\section*{Bond-additive polarisability: a wrong bond mean and its repair}

\subsection*{Premises}

A rigid molecule sits in a weak, static, uniform field $\mathbf E$. Its induced dipole is $\mathbf p=4\pi\varepsilon_0\,\alpha\mathbf E$, so the tensor $\alpha$ is a polarisability volume. Each bond $i$ responds to the applied field independently of the others. It is axially symmetric about a unit vector $\mathbf u_i$, with fixed principal values $a_{\parallel,i}$ along it and $a_{\perp,i}$ across it. Adding the bonds gives
\begin{equation}
\alpha_{ab}=\sum_i\left[a_{\perp,i}\,\delta_{ab}+g_i\,u_{i,a}u_{i,b}\right],\qquad g_i=a_{\parallel,i}-a_{\perp,i}.
\label{eq:tensor}
\end{equation}
The mean $\bar\alpha$ is the average of $\mathbf n\cdot\alpha\mathbf n$ over all directions of a unit vector $\mathbf n$. The anisotropy $\gamma\ge0$ is defined by
\begin{equation}
\gamma^2=\tfrac32\operatorname{tr}\beta^2,\qquad \beta=\alpha-\bar\alpha\,\mathbf 1.
\label{eq:def}
\end{equation}
Write $A=\sum_i a_{\perp,i}$, $G=\sum_i g_i$ and $\cos\theta_{ij}=\mathbf u_i\cdot\mathbf u_j$. Double sums include $i=j$. For any number $\lambda$, multiplying out gives
\begin{equation}
\operatorname{tr}\left[(\mathbf u_i\mathbf u_i^T-\lambda\mathbf 1)(\mathbf u_j\mathbf u_j^T-\lambda\mathbf 1)\right]=\cos^2\theta_{ij}-2\lambda+3\lambda^2.
\label{eq:pair}
\end{equation}

Four tetrahedral directions are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. For them $\cos\theta_{ij}=-1/3$ when $i\ne j$, and
\begin{equation}
\sum_{i=1}^4\mathbf u_i\mathbf u_i^T=\tfrac43\,\mathbf 1,
\label{eq:tet}
\end{equation}
which is unchanged by rotating the set.

Model ethane has tetrahedral angles and its C--C bond along the unit vector $\mathbf e$. By \eqref{eq:tet}, the three C--H bonds of each carbon have $\sum\mathbf u\mathbf u^T=\tfrac43\mathbf 1-\mathbf e\mathbf e^T$. At any torsion angle, therefore,
\begin{equation}
\alpha=\left(A+\tfrac83g_{\rm CH}\right)\mathbf 1+\left(g_{\rm CC}-2g_{\rm CH}\right)\mathbf e\mathbf e^T,
\label{eq:ethane}
\end{equation}
with $A=a_{\perp,\rm CC}+6a_{\perp,\rm CH}$ and $G=g_{\rm CC}+6g_{\rm CH}$. The assumed model parameters $(a_\parallel,a_\perp)$ are (1.2, 0.2)~\AA$^3$ for C--C and (0.8, 0.6)~\AA$^3$ for C--H. All numerical results belong to this model.

\subsection*{The wrong attempt}

This attempt is wrong; primes mark its results. A bond's response runs from $a_\perp$ to $a_\parallel$, so take the midpoint as its mean:
\begin{equation}
\bar a_i'=\tfrac12\left(a_{\parallel,i}+a_{\perp,i}\right)=a_{\perp,i}+\tfrac12g_i.\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
Sum over bonds and subtract from \eqref{eq:tensor}:
\begin{equation}
\bar\alpha'=A+\tfrac12G,\qquad \beta'=\sum_i g_i\left(\mathbf u_i\mathbf u_i^T-\tfrac12\mathbf 1\right).\qquad\text{(wrong)}
\label{eq:wrongmean}
\end{equation}
Use \eqref{eq:pair} with $\lambda=1/2$:
\begin{equation}
\gamma'^2=\tfrac32\sum_{i,j}g_ig_j\left(\cos^2\theta_{ij}-\tfrac14\right).\qquad\text{(wrong)}
\label{eq:wronggamma}
\end{equation}
For ethane, \eqref{eq:ethane} gives $\beta'$ the principal values $-\tfrac12g_{\rm CC}-\tfrac13g_{\rm CH}$ (twice) and $\tfrac12g_{\rm CC}-\tfrac73g_{\rm CH}$. Hence
\begin{equation}
\gamma'^2=\tfrac98g_{\rm CC}^2-\tfrac52g_{\rm CC}g_{\rm CH}+\tfrac{17}{2}g_{\rm CH}^2.\qquad\text{(wrong)}
\end{equation}
The wrong answers are $\bar\alpha'=4.90$~\AA$^3$ and $\gamma'=0.982$~\AA$^3$.

\subsection*{The symptom}

Take four equal tetrahedral bonds with $g\ne0$. Equations \eqref{eq:tensor} and \eqref{eq:tet} give $\alpha=(4a_\perp+\tfrac43g)\mathbf 1$. The response is the same in every direction, so the mean must be $4a_\perp+\tfrac43g$ and the anisotropy must vanish. The attempt instead gives $\bar\alpha'=4a_\perp+2g$ and, from 4 diagonal and 12 off-diagonal terms in \eqref{eq:wronggamma},
\begin{equation}
\gamma'^2=\tfrac32g^2\left[4\cdot\tfrac34+12\left(\tfrac19-\tfrac14\right)\right]=2g^2.
\end{equation}
An isotropic tensor has been assigned a nonzero anisotropy.

\subsection*{The faulty line}

The fault is \eqref{eq:slip}. At an angle $\vartheta$ to the bond the response is $a_\perp+g\cos^2\vartheta$. The midpoint sets $\langle\cos^2\vartheta\rangle=1/2$, the average over a circle in a plane containing the bond. The average over the sphere is
\begin{equation}
\langle\cos^2\vartheta\rangle=\tfrac12\int_0^\pi\cos^2\vartheta\,\sin\vartheta\,d\vartheta=\tfrac13.
\end{equation}
A bond has one parallel axis and two perpendicular axes, so $a_\perp$ carries twice the weight of $a_\parallel$.

\subsection*{The mended derivation}

The bond mean is $a_{\perp,i}+\tfrac13g_i$. Summing,
\begin{equation}
\bar\alpha=\sum_i\tfrac13\left(a_{\parallel,i}+2a_{\perp,i}\right)=A+\tfrac13G=\tfrac13\operatorname{tr}\alpha.
\label{eq:mean}
\end{equation}
No bond direction appears: the mean is additive and independent of geometry. The remainder $\beta=\sum_i g_i(\mathbf u_i\mathbf u_i^T-\tfrac13\mathbf 1)$ is traceless. Equations \eqref{eq:def} and \eqref{eq:pair}, with $\lambda=1/3$, give
\begin{equation}
\gamma^2=\sum_{i,j}g_ig_j\,P_2(\cos\theta_{ij}),\qquad P_2(x)=\tfrac12(3x^2-1).
\end{equation}
Since $P_2(-1/3)=-1/3$, four equal tetrahedral bonds have $\gamma^2=g^2(4-12/3)=0$, as required.

For ethane, subtracting \eqref{eq:mean} from \eqref{eq:ethane} leaves $\beta=(g_{\rm CC}-2g_{\rm CH})(\mathbf e\mathbf e^T-\tfrac13\mathbf 1)$. With $\alpha_\parallel$ and $\alpha_\perp$ the principal values along and across $\mathbf e$,
\begin{equation}
\alpha_\parallel-\alpha_\perp=g_{\rm CC}-2g_{\rm CH},\qquad \gamma=\left|g_{\rm CC}-2g_{\rm CH}\right|.
\end{equation}

\subsection*{Size of the error}

Comparing \eqref{eq:wrongmean} with \eqref{eq:mean} gives $\beta'=\beta-\tfrac16G\,\mathbf 1$. The cross term in $\operatorname{tr}\beta'^2$ vanishes because $\operatorname{tr}\beta=0$, so
\begin{equation}
\bar\alpha'-\bar\alpha=\tfrac16G,\qquad \gamma'^2-\gamma^2=\tfrac18G^2.
\end{equation}
Model ethane has $g_{\rm CC}=1$~\AA$^3$, $g_{\rm CH}=0.200$~\AA$^3$ and $G=2.20$~\AA$^3$, which give:

\begin{center}
\begin{tabular}{lccc}
 & wrong (\AA$^3$) & mended (\AA$^3$) & excess (\%) \\
\hline
mean & 4.90 & 4.53 & 8.1 \\
anisotropy & 0.982 & 0.600 & 64 \\
\end{tabular}
\end{center}

The anisotropy has the larger relative error: the C--H terms add to $g_{\rm CC}$ in $G$, but partly cancel it in $\gamma$. The slip shifts all three principal values of $\beta$ equally, so their differences do not reveal it. The trace does, since $\operatorname{tr}\beta'=-G/2=-1.10$~\AA$^3$ instead of zero.

The C–H parameter $a_{\parallel,\rm CH}$ is varied in the plot of the wrong and mended anisotropies of ethane, with $a_{\perp,\rm CH}=0.6$~\AA$^3$ and $g_{\rm CC}=1$~\AA$^3$ held fixed. The mended $\gamma$ falls to zero at $a_{\parallel,\rm CH}=1.10$~\AA$^3$, where $g_{\rm CC}=2g_{\rm CH}$ and the tensor is isotropic. The wrong $\gamma'$ lies above it throughout and is still 1.41~\AA$^3$ at that point, the same symptom as for four tetrahedral bonds.

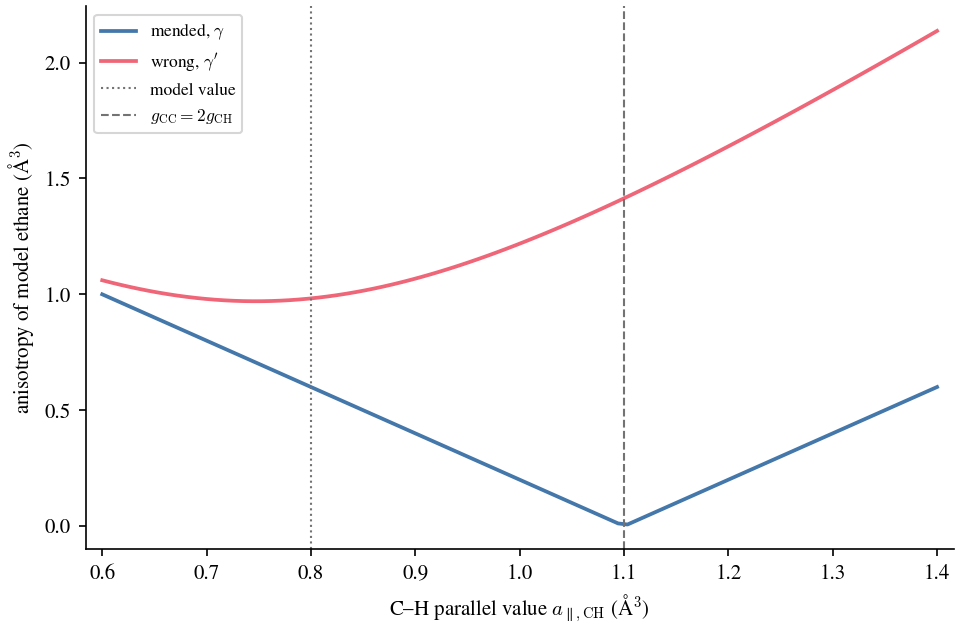

